# Electrostatic smoothing of gate work-function patterns

Dear colleague,

Two metal gates facing each other across a thin silicon sheet each impress their work-function pattern on the potential in the sheet. Let the gates be a distance $T$ apart, and let their potential patterns be independent, with spectra $S_1(\mathbf k)$ and $S_2(\mathbf k)$. The potential halfway between them then has, in weak inversion, the spectrum

$$
S_{\rm m}(\mathbf k)=\frac{S_1(\mathbf k)+S_2(\mathbf k)}{4\cosh^2(kT/2)},\qquad k=|\mathbf k| .
$$

Below I derive this from Poisson's equation, turn it into a variance, and bound the effect of the electrons that weak inversion leaves out.

## Premises and conventions

The gates are the planes $z=0$ and $z=T$, unbounded in the lateral position $\mathbf r=(x,y)$. The layer between them has one uniform permittivity $\varepsilon$. Its thickness $T$ is an effective separation: one uniform layer stands for the sheet and its gate dielectrics. Fixed charge, if present, has a density $\rho_{\rm f}(z)$ that doesn't vary laterally. The mobile carriers are electrons of density $n(\mathbf r,z)$, and $q>0$ is the elementary charge.

Each gate $i=1,2$ has a uniform Fermi level $E_i$. Its effective work function $\Phi_i(\mathbf r)$ is the energy from that Fermi level up to the reference level $-q\psi$ of the layer at the gate, where $\psi$ is the electrostatic potential. Hence $-q\psi=E_i+\Phi_i$ on gate $i$, and the fluctuating part of the potential there is

$$
v_i(\mathbf r)=-\frac{\Phi_i(\mathbf r)-\langle\Phi_i\rangle}{q}.
$$

A locally larger work function lowers the potential. Angle brackets denote the average over the ensemble of gate patterns.

The patterns are statistically stationary in $\mathbf r$, have finite variance, and are independent of each other. Their covariances and spectra are defined by

$$
C_i(\boldsymbol\rho)=\langle v_i(\mathbf r+\boldsymbol\rho)\,v_i(\mathbf r)\rangle,\qquad
S_i(\mathbf k)=\int d^2\rho\;C_i(\boldsymbol\rho)\,e^{-i\mathbf k\cdot\boldsymbol\rho}.
$$

The inverse transform at $\boldsymbol\rho=0$ gives the variance

$$
\langle v_i^2\rangle=\int\frac{d^2k}{(2\pi)^2}\,S_i(\mathbf k).
$$

I take $C_i$ to be continuous and absolutely integrable, so that $S_i$ is an ordinary function.

## Separating the fluctuation

Poisson's equation in the layer reads

$$
\varepsilon\nabla^2\psi=-\rho_{\rm f}(z)+q\,n(\mathbf r,z).
$$

Write $\psi=\psi_0(z)+\varphi(\mathbf r,z)+w(\mathbf r,z)$ and share out the sources and boundary values:

- $\varepsilon\psi_0''=-\rho_{\rm f}$, with the mean gate potentials at the two faces;
- $\nabla^2\varphi=0$, with $\varphi=v_1$ at $z=0$ and $\varphi=v_2$ at $z=T$;
- $\varepsilon\nabla^2w=qn$, with $w=0$ at both faces.

The three equations add up to Poisson's equation, and the three sets of boundary values add up to those of $\psi$. The split holds for whatever density $n$ the full potential produces.

The part $\psi_0$ is the same at every $\mathbf r$ and adds nothing to the fluctuations. Weak inversion here means that the electrons' own potential $w$ is dropped. What remains is Laplace's equation for $\varphi$. The permittivity has left the problem, because a uniform $\varepsilon$ divides out of $\varepsilon\nabla^2\varphi=0$.

## One lateral wave at a time

By the spectral representation theorem, a stationary pattern with zero mean and continuous covariance can be written as

$$
v_i(\mathbf r)=\int e^{i\mathbf k\cdot\mathbf r}\,dZ_i(\mathbf k),
$$

where the random amplitudes $dZ_i$ at different $\mathbf k$ are uncorrelated and

$$
\langle|dZ_i(\mathbf k)|^2\rangle=S_i(\mathbf k)\,\frac{d^2k}{(2\pi)^2}.
$$

Continuity of the covariance suffices, so a pattern of grains with sharp edges is admitted.

The layer and its equations are unchanged by lateral shifts. I therefore take the solution $\varphi$ that is stationary together with the patterns and has finite variance. It has its own amplitudes $dA(\mathbf k;z)$. Two lateral derivatives of $e^{i\mathbf k\cdot\mathbf r}$ give the factor $-k^2$, so Laplace's equation becomes, for each $\mathbf k$,

$$
\frac{\partial^2}{\partial z^2}\,dA=k^2\,dA,\qquad dA(\mathbf k;0)=dZ_1(\mathbf k),\qquad dA(\mathbf k;T)=dZ_2(\mathbf k).
$$

For $k>0$ the functions $\sinh[k(T-z)]$ and $\sinh(kz)$ are two independent solutions. The first vanishes at the second gate, and the second vanishes at the first gate. Each boundary value therefore fixes one coefficient:

$$
dA(\mathbf k;z)=\frac{\sinh[k(T-z)]\,dZ_1(\mathbf k)+\sinh(kz)\,dZ_2(\mathbf k)}{\sinh(kT)}.
$$

Since $\sinh(kT)\neq0$, the solution is unique. For $k\to0$ it tends to the linear interpolation $(1-z/T)\,dZ_1+(z/T)\,dZ_2$.

At the midplane, $z=T/2$, both coefficients equal $\sinh(kT/2)/\sinh(kT)$. With $\sinh(kT)=2\sinh(kT/2)\cosh(kT/2)$ this gives

$$
dA(\mathbf k;T/2)=\frac{dZ_1(\mathbf k)+dZ_2(\mathbf k)}{2\cosh(kT/2)}.
$$

The two gates contribute with equal weight and equal sign.

## From amplitudes to spectra

The midplane spectrum follows from the mean square of this amplitude. The square of the sum is

$$
\langle|dZ_1+dZ_2|^2\rangle=\langle|dZ_1|^2\rangle+\langle|dZ_2|^2\rangle+2\,{\rm Re}\langle dZ_1\,dZ_2^*\rangle .
$$

The patterns are independent and have zero mean, so the last term is zero. Dividing by $4\cosh^2(kT/2)$ and removing the common factor $d^2k/(2\pi)^2$ gives

$$
\boxed{S_{\rm m}(\mathbf k)=\frac{S_1(\mathbf k)+S_2(\mathbf k)}{4\cosh^2(kT/2)}}
$$

The patterns need not be isotropic: direction enters through $S_1$ and $S_2$, while the smoothing factor depends on $k$ alone.

If the two gates are jointly stationary but correlated, the cross term stays. With the cross-spectrum defined by $\langle dZ_1dZ_2^*\rangle=S_{12}\,d^2k/(2\pi)^2$, the numerator becomes $S_1+S_2+2\,{\rm Re}\,S_{12}$. For identical patterns, $S_1=S_2=S_{12}=S$, the midplane spectrum is $S/\cosh^2(kT/2)$. That is twice the value $S/[2\cosh^2(kT/2)]$ for independent patterns of the same spectrum.

## What the factor does

**Long and short waves.** Expanding the square of the hyperbolic cosine gives

$$
\frac{1}{4\cosh^2(kT/2)}=\frac{1}{e^{kT}+2+e^{-kT}} .
$$

For $kT\to0$ this tends to $1/4$: the midplane takes the mean of the two gate potentials, and the variance of a mean of two independent terms is a quarter of the summed variances. For $kT\to\infty$ the factor approaches $e^{-kT}$. Each gate is then a distance $T/2$ away, its wave arrives with amplitude $e^{-kT/2}$, and squaring doubles the exponent.

**A cut-off wavelength.** The factor falls to half its long-wave value where $\cosh^2(kT/2)=2$, which means $kT/2=\ln(1+\sqrt2)$. The corresponding wavelength $2\pi/k$ is

$$
L_{1/2}=\frac{\pi T}{\ln(1+\sqrt2)} .
$$

**The quietest plane.** Let both gates have the same spectrum $S$. The mean square of $dA(\mathbf k;z)$, together with the identity $\sinh^2a+\sinh^2b=\cosh(a+b)\cosh(a-b)-1$, gives at depth $z$

$$
S_\varphi(\mathbf k,z)=S(\mathbf k)\,\frac{\cosh(kT)\cosh[k(T-2z)]-1}{\sinh^2(kT)} .
$$

For every $k>0$ this is smallest where $\cosh[k(T-2z)]=1$, at $z=T/2$. With statistically equal, independent gates, the midplane has the smallest potential variance of all planes in the layer.

## A grain pattern and its variance

To obtain a voltage we need a spectrum. Let each gate be divided into grains by a stationary, isotropic Poisson process of straight lines. The grain edges cross any straight test line at random points with mean spacing $\lambda$. Each grain independently takes one of two work functions that differ by $\Delta\Phi$, the higher one with probability $p$. The variance of a two-valued variable gives

$$
\sigma^2=\langle v_i^2\rangle=p(1-p)\left(\frac{\Delta\Phi}{q}\right)^2 .
$$

Two points a distance $\rho$ apart lie in the same grain if no line crosses the segment between them. For a Poisson process this has probability $e^{-\rho/\lambda}$. Points in different grains are uncorrelated, so $C(\rho)=\sigma^2e^{-\rho/\lambda}$.

For the spectrum, the angular integral over the direction of $\boldsymbol\rho$ yields $2\pi J_0(k\rho)$. The Laplace transform of the Bessel function is

$$
\int_0^\infty J_0(k\rho)\,e^{-s\rho}\,d\rho=\frac{1}{\sqrt{s^2+k^2}} .
$$

Applying $-d/ds$ to both sides brings down a factor $\rho$ on the left and gives $s/(s^2+k^2)^{3/2}$ on the right. At $s=1/\lambda$ this is $\lambda^2/(1+k^2\lambda^2)^{3/2}$, hence

$$
S(k)=\frac{2\pi\sigma^2\lambda^2}{(1+k^2\lambda^2)^{3/2}} .
$$

Now put $S_1=S_2=S$ into the boxed result and integrate over $\mathbf k$. With $d^2k\to2\pi k\,dk$ and $u=k\lambda$, the midplane variance is

$$
\sigma_{\rm m}^2=\int_0^\infty\frac{k\,dk}{2\pi}\,\frac{S(k)}{2\cosh^2(kT/2)}=\frac{\sigma^2}{2}\,F\!\left(\frac T\lambda\right),
$$

$$
F(\tau)=\int_0^\infty\frac{u\,du}{(1+u^2)^{3/2}\cosh^2(u\tau/2)} .
$$

The two causes of smoothing are now separate. The factor $1/2$ comes from averaging two independent gates, and $F$ comes from the lateral averaging by Laplace's equation. Since $\int_0^\infty u(1+u^2)^{-3/2}du=1$, we have $F(0)=1$ and $F<1$ for $\tau>0$.

For grains much finer than the separation, $\tau\to\infty$, substitute $x=u\tau/2$. The factor $(1+4x^2/\tau^2)^{-3/2}$ lies between 0 and 1 and tends to 1, so dominated convergence applies:

$$
\tau^2F(\tau)\to4\int_0^\infty\frac{x\,dx}{\cosh^2x}=4\Big[x\tanh x-\ln\cosh x\Big]_0^\infty=4\ln2 .
$$

Therefore $\sigma_{\rm m}\to\sigma\,(\lambda/T)\sqrt{2\ln2}$. In this limit, halving the grain spacing halves the midplane fluctuation.

## How much the electrons can change

The dropped potential $w$ can be bounded without linearising anything. Let the electron density obey $0\le n\le n_{\max}$ throughout the layer, and take $w$ bounded. With $G\ge0$ the Green function of $-\nabla^2$ that vanishes on both gates,

$$
-w(\mathbf r,z)=\frac q\varepsilon\int G\,n\,d^3r' .
$$

The integral of $G$ alone over all source points is the function $g(z)$ with $-g''=1$ and $g(0)=g(T)=0$, which is $g=z(T-z)/2$. At the midplane $g=T^2/8$, so

$$
-B\le w\le0,\qquad B=\frac{q\,n_{\max}T^2}{8\varepsilon}.
$$

A variable confined to an interval of length $B$ deviates from the centre of that interval by at most $B/2$, so its standard deviation is at most $B/2$. By the triangle inequality for standard deviations, that of $\varphi+w$ differs from $\sigma_{\rm m}$ by at most $B/2$. The weak-inversion variance is thus justified when $B/2\ll\sigma_{\rm m}$.

## Numbers for a silicon nanosheet

Take an effective gate separation $T=$ 7 nm. For the gates I use assumed model parameters: mean edge spacing $\lambda=$ 5 nm, work-function difference $\Delta\Phi=$ 0.2 eV, and probability $p=$ 0.6 for the higher value. The electron density has an assumed upper limit $n_{\max}=$ 10¹⁷ cm$^{-3}$. The uniform layer is given the static dielectric constant of silicon, 11.7 at 300 K (compiled value, Ioffe Institute), which enters the bound $B$ and leaves $\sigma_{\rm m}$ unchanged.

| Quantity | Value |
|---|---|
| Cut-off wavelength $L_{1/2}$ | 25.0 nm |
| Standard deviation at each gate, $\sigma$ | 98.0 mV |
| Lateral smoothing integral $F(T/\lambda)$ | 0.374 |
| Standard deviation at the midplane, $\sigma_{\rm m}=\sigma\sqrt{F/2}$ | 42.4 mV |
| Largest change by electrons, $B/2$ | 0.474 mV |

Averaging two independent gates without lateral smoothing would leave 69.3 mV; Laplace's equation lowers this to 42.4 mV, less than half the fluctuation at either gate. The electrons can shift this standard deviation by less than one fiftieth of its value, so for these model gates the weak-inversion premise is met.

Compared with the lower of its two limits, $\sigma/\sqrt2$ for small separation and $\sigma(\lambda/T)\sqrt{2\ln2}$ for fine grains, the full midplane standard deviation $\sigma_{\rm m}$ is smaller throughout the plotted range of $T$, with $\lambda=$ 5 nm, $\Delta\Phi=$ 0.2 eV and $p=$ 0.6 held fixed. The limits cross at $T=2\lambda\sqrt{\ln2}=$ 8.33 nm, close to the nanosheet's 7 nm, so the example lies in the transition between them, where the integral $F$ is needed.

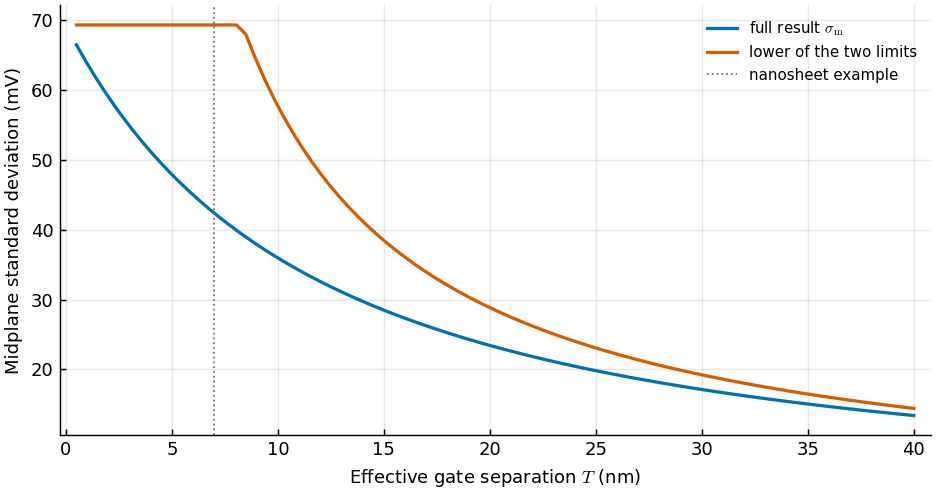

